ROUGHNESS GAIN OVER ONE PULSE-REVERSE CYCLE

A pulse-reverse cycle deposits metal at mean current density i_f for a time t_f, then dissolves part of it at mean current density i_r for a time t_r. Deposition amplifies a small bump and dissolution shrinks it. The five problems below find the net effect of one cycle on a bump pattern of given wavelength.

Conventions and premises

• The z axis points from the metal into the electrolyte and starts at the mean surface plane. The surface is z = h(x,t) = a(t) cos(kx), with wavenumber k = 2π/λ and ka ≪ 1. All results are of first order in a.
• The electrolyte has uniform conductivity κ, and its potential φ obeys Laplace's equation. The metal is an equipotential. The counter electrode is many wavelengths away.
• i_f and i_r are positive magnitudes, constant within their stages. All current deposits or dissolves the metal; double-layer charging, concentration gradients and surface energy are left out.
• Both stages follow Tafel kinetics. The slopes b_c (deposition) and b_a (dissolution) are positive voltages per factor e in current. A slope quoted per decade must be divided by ln 10 first.
• V_m is the molar volume of the metal, n the number of electrons per atom and F the Faraday constant. The charges per area are q_f = i_f t_f and q_r = i_r t_r.

PROBLEM 1. Current on a crest during deposition

Find the first-order variation of the deposition current density along the wavy surface.

Solution

Count the deposition current density j as positive when it flows into the metal. Over a flat surface j = i_f = κ dφ/dz, so φ = φ_0 + (i_f/κ) z. The waviness adds a solution of Laplace's equation that decays into the bath:

φ = φ_0 + (i_f/κ) z + A e^(−kz) cos(kx)

The amplitude A is of order a. To first order e^(−kh) can therefore be replaced by 1, and the derivative along the surface normal by the z derivative. At the surface this gives

φ_s − φ_0 = (i_f a/κ + A) cos(kx)
j = i_f − κkA cos(kx)

A higher solution potential next to the metal drives deposition harder, so the Tafel law reads

j = i_f exp[(φ_s − φ_0)/b_c] ≈ i_f + (i_f/b_c)(i_f a/κ + A) cos(kx)

Equating the two cosine terms gives

−κkA = (i_f/b_c)(i_f a/κ + A)

Define the dimensionless ratio W_f = κk b_c/i_f, the Wagner number of the deposition stage. Multiplying the equation by b_c/i_f and collecting A gives

A = −(i_f a/κ)/(1 + W_f)

and hence

j = i_f [1 + ka cos(kx)/(1 + W_f)]

A crest receives more current than a valley. For W_f → 0 the relative excess at the crest tends to ka, the value set by the electrolyte's resistance alone. For W_f → ∞ it tends to zero, because the kinetic resistance then evens out the current. Since the excess never exceeds ka, the condition ka ≪ 1 also justifies the linearised exponential.

PROBLEM 2. Current on a crest during dissolution

Repeat the calculation for the reverse stage.

Solution

Now count the dissolution current density j as positive when it flows out of the metal, so that j = −κ ∂φ/∂z. With φ_0' as the solution potential next to a flat surface in this stage,

φ = φ_0' − (i_r/κ) z + B e^(−kz) cos(kx)

At the surface, to first order,

φ_s − φ_0' = (−i_r a/κ + B) cos(kx)
j = i_r + κkB cos(kx)

A higher solution potential now opposes the reaction:

j = i_r exp[−(φ_s − φ_0')/b_a] ≈ i_r + (i_r/b_a)(i_r a/κ − B) cos(kx)

Equating the cosine terms, with W_r = κk b_a/i_r, gives

B = (i_r a/κ)/(1 + W_r)
j = i_r [1 + ka cos(kx)/(1 + W_r)]

The crest again carries the larger current, but this current now removes metal. Crests dissolve faster than valleys, so the reverse stage smooths.

PROBLEM 3. Gain over one cycle

Find the change of ln a over one full cycle.

Solution

A charge per area q deposits or removes a thickness Ωq, where Ω = V_m/(nF). The surface rises at the rate Ωj during deposition and sinks at the rate Ωj during dissolution. The uniform part of j moves the mean plane. The cosine part changes the amplitude:

deposition:   da/dt = +Ωk i_f a/(1 + W_f)
dissolution:  da/dt = −Ωk i_r a/(1 + W_r)

Each equation has a constant coefficient, so ln a changes linearly in time within each stage. Adding the changes over t_f and t_r gives the gain G = ln(a_after/a_before):

G = (V_m k/(nF)) [ q_f/(1 + κk b_c/i_f) − q_r/(1 + κk b_a/i_r) ]

The amplitude grows if G > 0 and shrinks if G < 0. After N identical cycles it is a_0 e^(NG), where a_0 is the starting amplitude.

The mean thickness gained per cycle is d = Ω(q_f − q_r). With the charge ratio ρ = q_r/q_f, the gain per deposited thickness is

G/d = k [1/(1 + W_f) − ρ/(1 + W_r)]/(1 − ρ)

The molar volume has cancelled. At a fixed final thickness, the roughness therefore does not depend on V_m.

PROBLEM 4. Smoothing while the film grows

A useful recipe must leave metal behind, so 0 < ρ < 1. Which further conditions make G negative?

Solution

G < 0 means 1/(1 + W_f) < ρ/(1 + W_r), or

(1 + W_f)/(1 + W_r) > 1/ρ > 1

Hence W_f > W_r, and dividing by κk gives the first requirement:

b_a/i_r < b_c/i_f

This condition is necessary but not sufficient, because the left side must exceed 1/ρ and not merely 1. To find the full condition, introduce the lengths L_f = κb_c/i_f and L_r = κb_a/i_r, so that W_f = kL_f and W_r = kL_r. Clearing the denominators in G < 0 gives

k(ρL_f − L_r) > 1 − ρ

The right side is positive. Smoothing with net growth therefore needs two things together:

(i) ρL_f > L_r, which is the same as q_r i_r/b_a > q_f i_f/b_c
(ii) k > k*, with k* = (1 − ρ)/(ρL_f − L_r)

Condition (i) concerns the recipe. Written with the pulse times it is i_r² t_r/b_a > i_f² t_f/b_c. For equal Tafel slopes, the reverse pulse must have the larger product of current squared and time, although it passes the smaller charge.

Condition (ii) concerns the pattern. Wavelengths shorter than λ* = 2π/k* are smoothed, and longer ones are roughened. If (i) fails, every wavelength is roughened.

At large k the gain approaches a finite value:

G → (V_m/(nFκ)) (q_f i_f/b_c − q_r i_r/b_a)

Its sign repeats condition (i).

PROBLEM 5. A wiring metal from a low-conductivity sulfate bath

A model wiring metal is plated from a sulfate bath of its divalent ions, so n = 2. The model uses these assumed parameters:

• conductivity κ = 1 S/m
• molar volume V_m = 8 cm³/mol
• Tafel slopes b_c = 50 mV and b_a = 30 mV, both per factor e

The recipe is:

• forward: 20 mA/cm² for 100 ms
• reverse: 60 mA/cm² for 20 ms

The surface starts with a ripple of wavelength 100 µm and amplitude 1 µm.

(a) Which wavelengths does the recipe smooth?
(b) What are the film thickness and the ripple amplitude after 30000 cycles?
(c) What amplitude would direct current at i_f give at the same thickness?
(d) What happens if the reverse pulse is cut to 5 ms?

Solution

(a) The charges are q_f = 20 C/m² and q_r = 12 C/m², so ρ = 0.600. The two lengths are L_f = 250 µm and L_r = 50 µm. The product ρL_f = 150 µm exceeds L_r, so condition (i) holds. The threshold is

k* = 4 mm⁻¹
λ* = 1.57 mm

The recipe smooths wavelengths below λ* and roughens those above it. For a wavelength of 4 mm, for example, the gain is G = 2.11 × 10⁻⁷ per cycle, which is positive.

(b) The ripple of 100 µm lies below λ*. Its starting value of ka is 0.0628, less than one tenth, in keeping with the small-amplitude premise. The Wagner numbers are W_f = 15.7 and W_r = 3.14, which give

G = −4.43 × 10⁻⁶ per cycle
d = 0.332 nm per cycle

The change in one cycle is small, but it accumulates. After 30000 cycles the film has grown by Nd = 9.95 µm, and the amplitude is

a = a_0 e^(NG) = 0.876 µm

The film has become thicker and smoother.

(c) Direct current has no reverse term. Depositing the thickness Nd takes the charge Nd/Ω per area, so the amplitude becomes

a = a_0 exp[kNd/(1 + W_f)] = 1.04 µm

At equal thickness, direct current enlarges the ripple while the pulse-reverse recipe reduces it.

(d) The shorter reverse pulse lowers the charge ratio to ρ = 0.150. The lengths L_f and L_r do not contain the pulse times and stay the same, so b_a/i_r < b_c/i_f still holds. But ρL_f is now 37.5 µm, less than L_r. Condition (i) fails, and every wavelength is roughened. For the ripple of 100 µm the gain becomes G = 1.23 × 10⁻⁶ per cycle.

To restore smoothing at unchanged currents, ρ must exceed L_r/L_f = 0.200. This requires a reverse pulse longer than

t_r = (b_a/b_c)(i_f/i_r)² t_f = 6.67 ms

At this limiting time k* is infinite. For the ripple of wavelength λ to be smoothed, its own k must exceed k*, which by G < 0 means

ρ > (1 + W_r)/(1 + W_f)

For the 100 µm ripple the reverse pulse must therefore last longer than 8.26 ms. The original pulse of 20 ms meets this requirement.

The plot below shows this least reverse time against the ripple wavelength, with i_f = 20 mA/cm², i_r = 60 mA/cm², t_f = 100 ms and the bath parameters held fixed; a pulse smooths the wavelengths at which its time lies above the curve. The line of the original pulse meets the curve at λ* = 1.57 mm, while that of the 5 ms pulse stays below it at every wavelength. The curve rises with wavelength towards the time at which q_r = q_f and no metal is left behind, so long ripples can be smoothed only at the cost of most of the deposit.

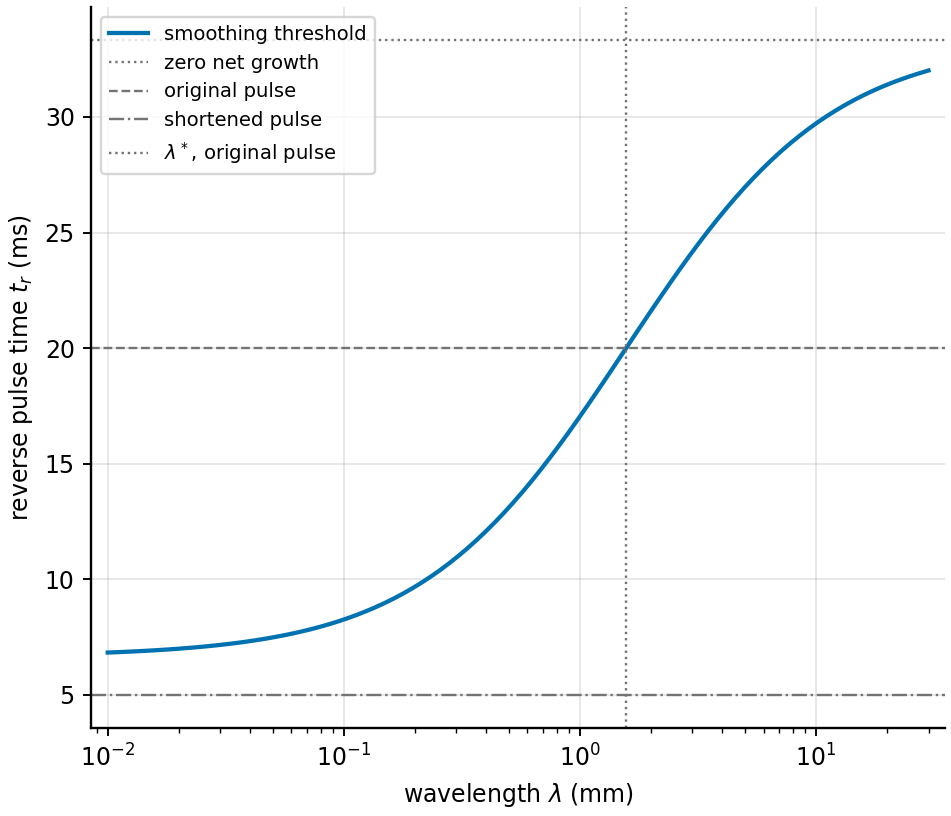

